# Layer strain left by curved bonding and thinning

Two flat, stress-free wafers of thickness $h_1$ and $h_2$ are held at a common spherical curvature $k_0>0$, bonded in that shape and released. One of them is then thinned to a film. The problems below find the strain that the film keeps.

**Premises.** Both wafers are linear elastic crystals of the same material, with aligned crystal axes and the same outline. Normals to each midplane stay straight and normal. The products $h_1k_0$ and $h_2k_0$ are small, and results are given to first order in them. Until the bond forms, each wafer can slide freely along the imposed surface. Afterwards the interface does not slip, and thinning removes material without damaging the rest.

**Conventions.** Wafer 1 lies on the convex (outer) side of the pair and wafer 2 on the concave (inner) side. Strain is measured from each wafer's own flat, stress-free state and is positive in tension. The curvature $k_0=1/R_0$ is that of the interface.

## Problem 1: The faces that are joined

Suppose first that bending leaves each midplane unstretched. Find the strains $\varepsilon_1$ and $\varepsilon_2$ of the two faces that meet at the interface, and their difference.

**Solution.** The midplane of wafer 1 lies on a sphere of radius $R_0+h_1/2$, and its bonding face lies on the sphere of radius $R_0$. An arc that subtends a fixed angle has a length proportional to its radius. The midplane arc has kept its original length, so the face has the stretch

$$1+\varepsilon_1=\frac{R_0}{R_0+h_1/2}=\frac{1}{1+k_0h_1/2}.$$

For wafer 2 the midplane lies inside the interface, at radius $R_0-h_2/2$, which gives

$$1+\varepsilon_2=\frac{1}{1-k_0h_2/2}.$$

To first order,

$$\varepsilon_1=-\frac{h_1k_0}{2},\qquad \varepsilon_2=+\frac{h_2k_0}{2},\qquad \varepsilon_1-\varepsilon_2=-\frac{(h_1+h_2)k_0}{2}.$$

The outer wafer meets the interface with a compressed face, the inner wafer with a stretched one. A sphere has the same curvature in every tangential direction, so these strains are equibiaxial.

## Problem 2: The stretch that a sphere demands

A flat disc cannot take a spherical shape without some midplane strain. Show that this strain leaves the difference found in Problem 1 unchanged. Calculate it for an isotropic disc of radius $a$, Young's modulus $E$ and Poisson ratio $\nu$, in the shallow shape with $ak_0\ll1$.

**Solution.** The midplane stress must satisfy in-plane equilibrium and leave the edge free of traction. The force per unit length is the thickness times the stress. A uniform thickness therefore cancels from both conditions. What remains is the imposed shape, the outline and the elastic constants, and these are common to the two wafers. To leading order both midplanes thus carry the same strain field. It adds equally to $\varepsilon_1$ and $\varepsilon_2$ and drops out of their difference.

For the isotropic disc let $u(r)$ be the radial displacement. The slope of the shallow sphere has magnitude $k_0r$, so

$$\varepsilon_r=\frac{du}{dr}+\frac{k_0^2r^2}{2},\qquad \varepsilon_\theta=\frac{u}{r}.$$

Eliminating $u$ gives the compatibility condition, which stands beside the equilibrium condition:

$$\varepsilon_r=\frac{d(r\varepsilon_\theta)}{dr}+\frac{k_0^2r^2}{2},\qquad \sigma_\theta=\frac{d(r\sigma_r)}{dr}.$$

Take $\sigma_r=A+Br^2$. Equilibrium gives $\sigma_\theta=A+3Br^2$, and Hooke's law in plane stress gives

$$E\varepsilon_r=(1-\nu)A+(1-3\nu)Br^2,\qquad E\varepsilon_\theta=(1-\nu)A+(3-\nu)Br^2.$$

The terms in $r^2$ of the compatibility condition require $-8B=Ek_0^2/2$, hence $B=-Ek_0^2/16$. The free edge, $\sigma_r(a)=0$, gives $A=-Ba^2$. A further homogeneous term proportional to $1/r^2$ is excluded because the stress is finite at the centre. Therefore

$$\sigma_r=\frac{Ek_0^2}{16}(a^2-r^2),\qquad \sigma_\theta=\frac{Ek_0^2}{16}(a^2-3r^2).$$

The thickness is absent, as the general argument requires. At the edge the hoop strain is

$$\varepsilon_\theta(a)=-\frac{k_0^2a^2}{8}.$$

## Problem 3: What the bond preserves

Show that the difference $\varepsilon_1-\varepsilon_2$ at the interface stays fixed after bonding. Then find the strain of a film left from either wafer when the other wafer is flat and unstrained.

**Solution.** Consider a short line element in the bonded interface. Let its stress-free length be $L_1$ as part of wafer 1 and $L_2$ as part of wafer 2. Without slip, both sides share one current length $\ell$:

$$\ell=L_1(1+\varepsilon_1)=L_2(1+\varepsilon_2)\quad\Longrightarrow\quad \frac{1+\varepsilon_1}{1+\varepsilon_2}=\frac{L_2}{L_1}.$$

Bonding fixes which material points face each other, and so fixes $L_1$ and $L_2$. The ratio on the left is then constant under any later elastic deformation. To first order in the strains, so is the difference

$$s\equiv\varepsilon_1-\varepsilon_2=-\Delta,\qquad \Delta=\frac{(h_1+h_2)k_0}{2}.$$

If wafer 1 becomes the film and wafer 2 is flat and unstrained, then $\varepsilon_2=0$ and

$$\varepsilon_{\text{film}}=-\Delta\qquad\text{(film from the convex side: compressive)}.$$

If wafer 2 becomes the film and wafer 1 is flat and unstrained, then $\varepsilon_1=0$ and

$$\varepsilon_{\text{film}}=+\Delta\qquad\text{(film from the concave side: tensile)}.$$

The film was flat in its stress-free state and is flat again, so its bending strain is zero and the interface value holds through its whole thickness. The thickness $h_1$ or $h_2$ in $\Delta$ is the one at the moment of bonding. Later thinning does not change it.

## Problem 4: How nearly the other wafer returns flat

Wafer 1 is thinned to a film of thickness $t$ on wafer 2, whose thickness is now written $h$. The stack is free of external forces. Find its curvature $\kappa$ and the mean film strain for small deflections, where the midplane stretch of Problem 2 is neglected. Show that the result of Problem 3 is the limit $t/h\to0$.

**Solution.** Let $H=t+h$, and let $z$ run from the midplane of the stack towards the film. Count $\kappa$ positive in the sense of $k_0$, with the film on the convex side. The strains are

$$\varepsilon_{\text{wafer}}=e+\kappa z,\qquad \varepsilon_{\text{film}}=e+\kappa z+s.$$

Both layers have the same biaxial modulus $M$, the ratio of equibiaxial stress to equibiaxial strain. The centre of the film is at $z=h/2$. Zero net force and zero net moment require

$$eH+st=0,\qquad \frac{\kappa H^3}{12}+\frac{sth}{2}=0.$$

With $s=-\Delta$ these give

$$e=\frac{\Delta t}{H},\qquad \kappa=\frac{6\Delta th}{H^3}.$$

The mean film strain is the value at $z=h/2$. With $x=t/h$,

$$\bar\varepsilon_{\text{film}}=s\left(1-\frac{t}{H}-\frac{3th^2}{H^3}\right)=-\Delta\,\frac{1+x^3}{(1+x)^4}.$$

As $x\to0$, both $e$ and $\kappa h$ vanish relative to $\Delta$. The wafer becomes flat and unstrained, and the film strain tends to $-\Delta$. The first correction lowers its magnitude by the fraction $4x$.

As wafer 1 is thinned from $t=h$, the magnitude of its mean strain rises steadily towards $\Delta$, while the curvature of the stack first grows, peaks at $t/h=1/2$ and only then falls to zero. The curves show $|\bar\varepsilon_{\text{film}}|/\Delta$ and $\kappa h/\Delta$ against $t/h$, with $h$ and $\Delta$ held fixed.

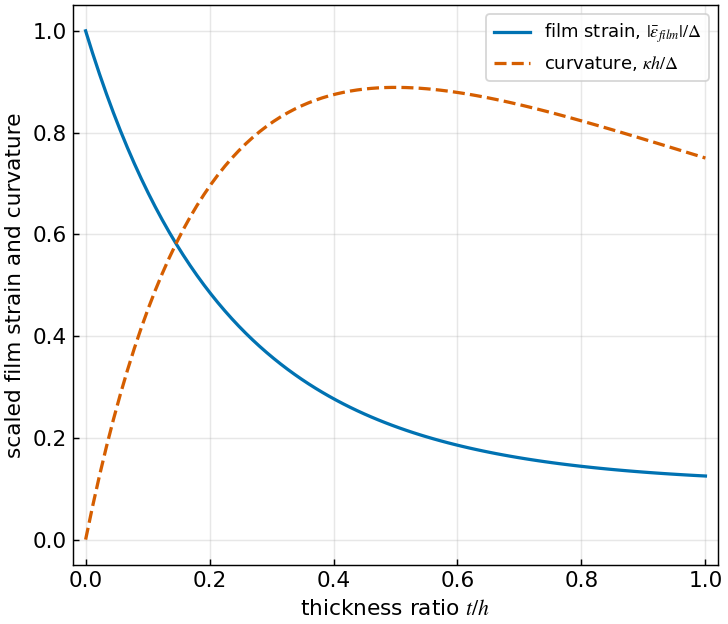

If the film comes from wafer 2 instead, $s$ changes sign and the film centre moves to the opposite side of the midplane. The product that enters the moment balance is unchanged. The stack again curves in the sense of $k_0$, while the film strain changes sign.

The formula can be checked before thinning, with $t=h=h_1=h_2$. Then $\Delta=hk_0$ and $\kappa=3k_0/4$. Superposition gives the same value. Holding two separate wafers at $k_0$ takes a moment proportional to $2h^3k_0$, and removing this moment from a joined plate of stiffness proportional to $(2h)^3$ lowers the curvature by $k_0/4$.

## Problem 5: From strain to stress in a (001) film

Find the biaxial modulus $M$ of a cubic crystal film with a (001) surface in terms of $C_{11}$ and $C_{12}$.

**Solution.** Let the in-plane strain be $\varepsilon$ in every direction and the normal strain $\varepsilon_z$. The film surface carries no normal stress:

$$\sigma_z=C_{11}\varepsilon_z+2C_{12}\varepsilon=0\quad\Longrightarrow\quad \varepsilon_z=-\frac{2C_{12}}{C_{11}}\varepsilon.$$

The in-plane stress is then

$$\sigma=(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_z=M\varepsilon,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.$$

The shear strains along the cube axes are zero, so $C_{44}$ does not enter.

## Problem 6: A silicon film from two thick wafers

Two (001) silicon wafers, each 725 µm thick and 150 mm in radius, are bonded at a radius of curvature of 1 m. One is thinned to 1 µm, and the stack is free. Find the film strain and stress for both choices of the thinned wafer, and check that the small-deflection result applies to the final stack.

**Solution.** The locked strain difference has the magnitude

$$\Delta=\frac{(h_1+h_2)k_0}{2},$$

which is 0.0725 percent. At the moment of bonding, the isotropic-disc formula of Problem 2 gives an edge hoop strain of magnitude 0.281 percent. This exceeds $\Delta$, yet it is common to both wafers and leaves no trace in the difference.

The compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018) give $M=$ 180 GPa. The finite film thickness reduces the magnitude of the strain by 0.55 percent, from the factor $(1+x^3)/(1+x)^4$ with $x=t/h$.

| Film taken from | Strain in the limit $t/h\to0$ (percent) | Mean strain, free stack (percent) | Mean stress, free stack (MPa) |
|---|---|---|---|
| convex side | −0.0725 | −0.0721 | −130 |
| concave side | 0.0725 | 0.0721 | 130 |

The free stack keeps a radius of curvature $1/\kappa$ of 121 m. Its centre stands 92.7 µm from the plane of its edge, by the shallow-sphere expression $\kappa a^2/2$.

For the small-deflection check, compare the edge strain $\kappa^2a^2/8$ of the isotropic disc with the bending strain $\kappa H/2$ at the stack surface. Their ratio is

$$\frac{\kappa^2a^2/8}{\kappa H/2}=\frac{\kappa a^2}{4H},$$

which equals 0.064. It is below one tenth, so the neglected stretch is small beside the bending strain in the final stack.

The silicon film therefore keeps the strain $\mp(h_1+h_2)k_0/2$ up to the stated thickness correction: compressive if it came from the convex side of the bonded pair, tensile if it came from the concave side.